# Canonical projection of the determinant

**Statement.** Let $B$ be an $M\times M$ one-particle propagator with eigenvalues $b_j>0$, let $0<N<M$, $z>0$ and $\phi_m=2\pi m/(M+1)$. The $N$-particle partition function is

$$Z_N=\frac{z^{-N}}{M+1}\sum_{m=0}^{M}e^{-i\phi_mN}\det(1+ze^{i\phi_m}B),$$

the $N$-th elementary symmetric polynomial of the $b_j$. With $Z_0=1$ it obeys

$$Z_N=\frac1N\sum_{k=1}^{N}(-1)^{k-1}\,\mathrm{Tr}(B^k)\,Z_{N-k}.$$

Let $P_N(z)=z^NZ_N/\det(1+zB)$. If each summand is divided by $\det(1+zB)$ and its real part rounded down to a multiple of $q$, all else being exact, the relative error of $Z_N$ is below $q/P_N(z)$. This bound is smallest where the mean particle number equals $N$.

**Setting.** A model ring of six tunnel-coupled semiconductor quantum dots holds six non-interacting electrons at 4 K. With two spins, $M=12$ and $N=6$. The assumed hopping is $t=$ 1 meV, and the assumed on-site energy is $-w$ with $w=$ 3 meV. The levels are $-w-2t\cos(\pi k/3)$, $k=0,\dots,5$, and $B=e^{-\beta h}$ with $\beta=1/k_BT$ and $h$ the one-particle Hamiltonian. The assumed rounding step is $q=$ 10⁻⁸.

## Wrong attempt

**This attempt is wrong.** "The factor $z$ cancels from the projection, so its choice does not affect the computed result. Set $z=1$." The rounded sum then gives $Z_6=$ −7.90 × 10³⁶.

**Symptom.** The result is negative, although $Z_6$ is a sum of products of positive eigenvalues.

**Faulty line.** "Its choice does not affect the computed result." The factor cancels in exact arithmetic, but the rounding error depends on $z$.

## Mended derivation

1. *Projection.* Expanding the determinant gives $\det(1+xB)=\prod_j(1+xb_j)=\sum_n x^nZ_n$. At $x=ze^{i\phi_m}$, the sum over $m$ of $e^{i\phi_m(n-N)}$ is $(M+1)\delta_{nN}$, since $|n-N|\le M$. The term $z^NZ_N$ remains.

2. *Recursion.* For small $|x|$, differentiating $\ln\det(1+xB)$ gives
$$\sum_n nZ_nx^n=\Big(\sum_n Z_nx^n\Big)\sum_{k\ge1}(-1)^{k-1}x^k\,\mathrm{Tr}B^k.$$
The coefficient of $x^N$ is the recursion. Replacing $B$ by $zB$ multiplies each of its terms by $z^N$, so rescaling leaves its alternating cancellation unchanged.

3. *Rounding.* Each divided summand changes by less than $q$, and so does their average, whose exact value is $P_N(z)$. The relative error is therefore below $q/P_N(z)$.

4. *Choice of $z$.* Differentiation gives
$$\frac{d\ln P_N}{d\ln z}=N-\sum_j\frac{zb_j}{1+zb_j}.$$
The right side falls strictly from $N$ to $N-M$, so its zero is the maximum of $P_N$.

5. *Ring.* At $z=e^{-\beta w}$ the numbers $zb_j$ form six reciprocal pairs. Each pair holds one particle on average, so the mean is 6. Multiplying the pairs gives
$$e^{-6i\phi}\det(1+ze^{i\phi}B)=(2\cosh2\beta t+2\cos\phi)^2(2\cosh\beta t+2\cos\phi)^4.$$
Every summand is positive, so none cancels another.

## Size of the error

| | $z=1$ | $z=e^{-\beta w}$ |
|---|---|---|
| $P_6(z)$ | 2.35 × 10⁻¹³ | 0.677 |
| computed $Z_6$ | −7.90 × 10³⁶ | 6.03 × 10³² |
| relative error | 1.31 × 10⁴ | 3.35 × 10⁻⁹ |

The unrounded value is $Z_6=$ 6.03 × 10³². With the same rounding step, omitting the rescaling makes the error exceed the result itself, while the rescaled sum stays within its bound of 1.48 × 10⁻⁸.

A single minimum at $z=e^{-\beta w}$ marks the curve of the error bound $q/P_6(z)$ against $\ln z$, drawn for the ring at 4 K with $t=$ 1 meV, $w=$ 3 meV and $q=$ 10⁻⁸. The bound rises on both sides of it and has already passed 1 before $z$ reaches 1, the choice of the wrong attempt.

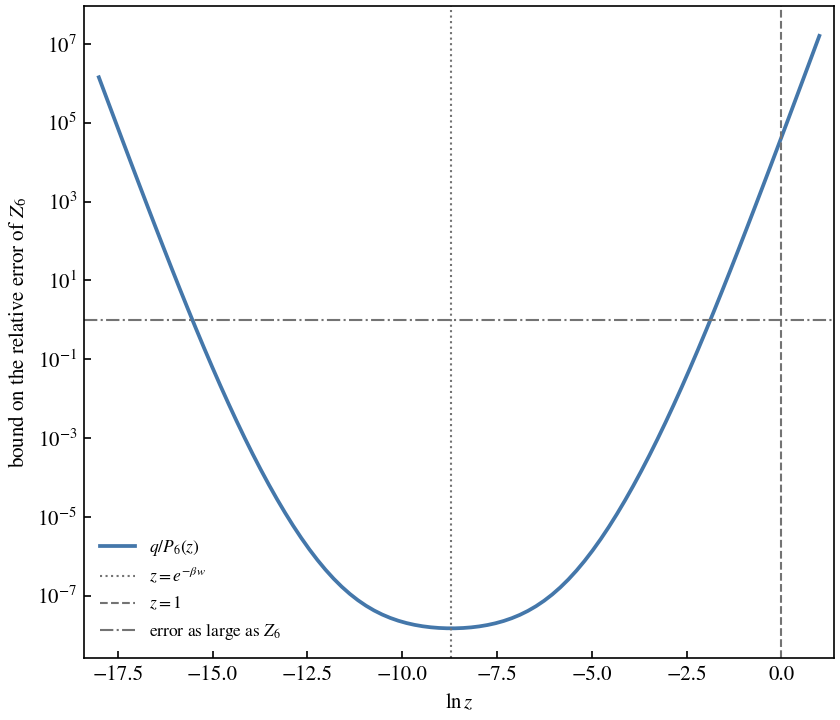

